LAMELLAR MASK MODES: LIMITS, SCALING AND CROSSOVERS

1. The equation

A mask grating has lines of width a and permittivity ε₁, and gaps of width b and permittivity ε₂. It is nonmagnetic, repeats in x with pitch p = a + b, and is uniform along the lines (y) and in depth (z). The time factor is exp(−iωt), so absorption means Im ε > 0. The vacuum wavenumber is k₀ = 2π/λ.

A mode is F(x) exp(iβz). For TE, F is the electric field along the lines; for TM, F is the magnetic field along the lines. In layer j,

F″ + qⱼ²F = 0, qⱼ² = k₀²εⱼ − β².

Across each wall F and F′/σⱼ are continuous, with σⱼ = 1 for TE and σⱼ = εⱼ for TM. A layer of width d carries the column (F, F′/σ) forward by the matrix

[cos qd, (σ/q) sin qd; −(q/σ) sin qd, cos qd],

which has determinant 1.

Predict: what does the condition F(x + p) = exp(iφ) F(x), with φ = kₓp, demand of the product of the two matrices?

It demands the eigenvalue exp(iφ). Since the determinant is 1, the other eigenvalue is exp(−iφ), and the trace is 2 cos φ:

cos φ = cos(q₁a) cos(q₂b) − ½(s + 1/s) sin(q₁a) sin(q₂b),
s = r q₁/q₂, with r = 1 (TE) or r = ε₂/ε₁ (TM).

2. Dimensional analysis

Set K = k₀p, f = a/p, g = 1 − f, N = β²/k₀² and Δ = ε₁ − ε₂. Every argument in the equation is then dimensionless, and N depends on K, f, φ, ε₁ and ε₂. Scaling λ, a and b together at fixed permittivities and fixed φ leaves N unchanged.

Predict: can TE manage with fewer groups?

Yes. Write ν = N − ε₂. Then (q₁p)² = K²Δ − K²ν and (q₂p)² = −K²ν. With r = 1 nothing else enters, so K²ν is a function of K²Δ, f and φ. Doubling the pitch in TE acts like quadrupling the contrast. TM carries the extra group ε₂/ε₁.

3. Normal incidence splits the equation

For φ = 0, let α = q₁a/2 and w = q₂b/2. Half-angle formulas give

1 − right-hand side = 2 (s sin α cos w + cos α sin w)(s⁻¹ sin α cos w + cos α sin w).

The first factor belongs to modes even about the gap centre:

r q₁ tan(q₁a/2) + q₂ tan(q₂b/2) = 0. (E)

At φ = 0, sections 4 to 7 follow these even modes.

4. Small pitch

Use tan x = x + x³/3 in (E) and write κⱼ = εⱼ − N:

r f κ₁ + g κ₂ + (K²/12)(r f³κ₁² + g³κ₂²) = 0, up to terms of order K⁴.

Predict: which average of the permittivities does each polarization see as K → 0?

For TE the leading part gives N = A = fε₁ + gε₂. For TM it gives N = H, where 1/H = f/ε₁ + g/ε₂. Inserting these values into the K² term gives

TE: N = A + K²f²g²Δ²/12
TM: N = H + K²f²g²Δ²H³A/(12 ε₁²ε₂²).

As K grows, the TM mode departs from its small-pitch form sooner than the TE mode does. The curves compare N from (E) with the two forms above at φ = 0, for a lossless example with assumed values ε₁ = 3, ε₂ = 1 and f = 2/5.

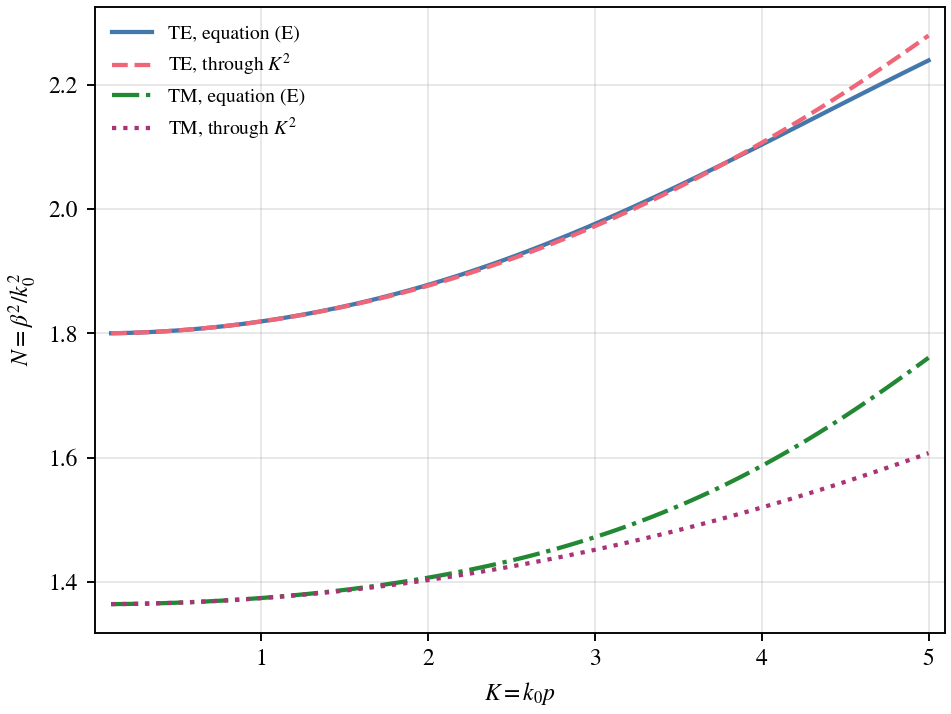

For oblique incidence, let K and φ tend to zero at fixed φ/K. The quadratic terms of the full equation then give

TE: N = A − φ²/K²
TM: N = H[1 − φ²/(K²A)].

Define the crossover pitch, at fixed f and φ = 0, as the pitch where the K² term equals the leading value of N − ε₂ in magnitude. For TE this means K² = 12/(f g²|Δ|).

5. Small contrast

Let Δ → 0 at fixed K and φ = 0. Both κⱼ are then of order Δ, so the K⁴ term in (E) is of order Δ³. The expansion of section 4 therefore suffices through Δ² at any fixed K:

TE: N = ε₂ + fΔ + K²f²g²Δ²/12
TM: N = ε₂ + fΔ − fgΔ²/ε₂ + K²f²g²Δ²/12.

Predict: how does the polarization splitting depend on pitch?

At this order it does not. The difference N(TE) − N(TM) = fgΔ²/ε₂ contains no K.

The largest Bloch phase is φ = π, since φ is defined modulo 2π and the equation is even in φ. There the equation splits into

cos α cos w = s sin α sin w and cos α cos w = s⁻¹ sin α sin w.

To first order in Δ, q₁a + q₂b = √(K²(A − N)), which lies near π, and

s − 1 = (K²Δ/2π²) t, with t = 1 (TE) or t = 1 − 2π²/(K²ε₂) (TM).

Since sin α sin w = ½ sin πf at leading order, the two solutions are

N = A − π²/K² ± (Δt/π) sin πf.

The correction is now linear in Δ. In TM it changes sign at K²ε₂ = 2π², that is, at p = λ/√(2ε₂).

6. Thin lines and thin slits

Let f → 0 at fixed K and φ = 0. Through second order in f, (E) becomes

r f(Δ − ν) − gν + K²ν²/12 = 0,

and iteration gives

N = ε₂ + r fΔ + f²[rΔ(1 − r) + K²r²Δ²/12].

The two correction terms are equal in magnitude at f* = 1/|1 − r + K²rΔ/12|.

Predict: what changes for a thin slit, g → 0?

Swap the labels 1 and 2, and swap f with g. The leading result is N = ε₁ − gΔ for TE and N = ε₁ − gΔε₁/ε₂ for TM.

7. Wide, absorbing lines

Now let the field decay inside the line, so that |exp(iq₁a)| ≪ 1 with Im q₁ > 0. Then

tan(q₁a/2) = i[1 − 2 exp(iq₁a) + …].

Multiplying the full equation by 2 exp(iq₁a) turns its left side into 2 cos φ exp(iq₁a). The dependence on incidence angle at fixed λ is thus suppressed by that exponential, and each gap acts alone.

Suppose also |q₂²| ≪ k₀²|Δ|. Then q₁ ≈ k₀Q, where Q = √Δ with Im Q > 0, and (E) reduces to one parameter:

w tan w = Z, Z = −i r k₀bQ/2, N = ε₂ − 4w²/(k₀b)².

Predict: where does the root near π/2 go when |Z| is large, and where does the root near zero go when |Z| is small?

Large |Z|: put w = π/2 − δ. Then tan δ = w/Z, so w(1 + 1/Z) = π/2 to first order in 1/Z, and

N = ε₂ − [π/(k₀b(1 + 1/Z))]².

The gap acts as if its width were b(1 + 1/Z), a complex number.

Small |Z|: w² + w⁴/3 = Z gives w² = Z − Z²/3, and

N = ε₂ − 4(Z − Z²/3)/(k₀b)².

This second form also needs |V| ≫ 1, where V = k₀bQ/2, so that replacing q₁ by k₀Q does not disturb the Z² term. Because |Z| = |r||V|, its window is 1 ≪ |V| ≪ 1/|r|. For TE, r = 1 and the window is empty.

The crossover |Z| = 1 lies at b* = 2/(k₀|rQ|).

Predict: what happens when |ε₁| → ∞ at a fixed phase angle of ε₁ between 0 and π?

The two polarizations part. In TE, |Z| → ∞ and N → ε₂ − (π/k₀b)², which changes sign at b = λ/(2√ε₂). In TM, rQ falls as ε₂/√ε₁, so Z → 0 and N → ε₂.

8. Numbers for a model mask

Take λ = 193 nm and p = 400 nm on the mask, at normal incidence. The line width is assumed to be 200 nm. A model absorber stands in for a MoSi-based film, with assumed refractive index 2.4 + 0.6i; the gap has assumed permittivity 1. All results below belong to this model.

The groups are K = 13.0, f = 0.500 and ε₁ = 5.40 + 2.88i.

Predict: is this mask in the small-pitch regime?

Crossovers, TE then TM:
• Pitch, at fixed f: 131 nm; 99.4 nm.
• Thin-line width f*p, at fixed p: 5.38 nm; 30.8 nm.
• Gap width b*: 26.8 nm; 164 nm.

The pitch exceeds both pitch crossovers, and the line is wider than both thin-line crossovers. The decay length in the line, 1/(k₀ Im Q), is 46.9 nm, and |exp(ik₀Qa)| = 0.0140. Section 7 is therefore the relevant one.

Predict: which polarization sits closer to its gap crossover?

TM does: |Z| = 7.47 for TE and 1.22 for TM. The TE gap is on the large-|Z| side, while the TM gap is near the crossover.

Solving (E) numerically, near the large-|Z| form for TE and near the small-|Z| form for TM, gives:

TE
• large-|Z| form: N = 0.794 + 0.0518i
• equation (E): N = 0.792 + 0.0522i

TM
• large-|Z| form: N = 0.993 + 0.173i
• small-|Z| form: N = 0.980 + 0.131i
• equation (E): N = 0.979 + 0.119i

With β = k₀√N and Im β > 0, the modal amplitude falls by a factor e over 1/Im β. This depth is 1050 nm for the TE mode and 510 nm for the TM mode. Of these two gap modes, the TM mode is damped more strongly.

9. Check yourself

Keep the permittivities and f, and halve both λ and p. What happens to N and to the damping depth?

K is unchanged, so N is unchanged. The depth is λ/(2π Im √N), so it halves.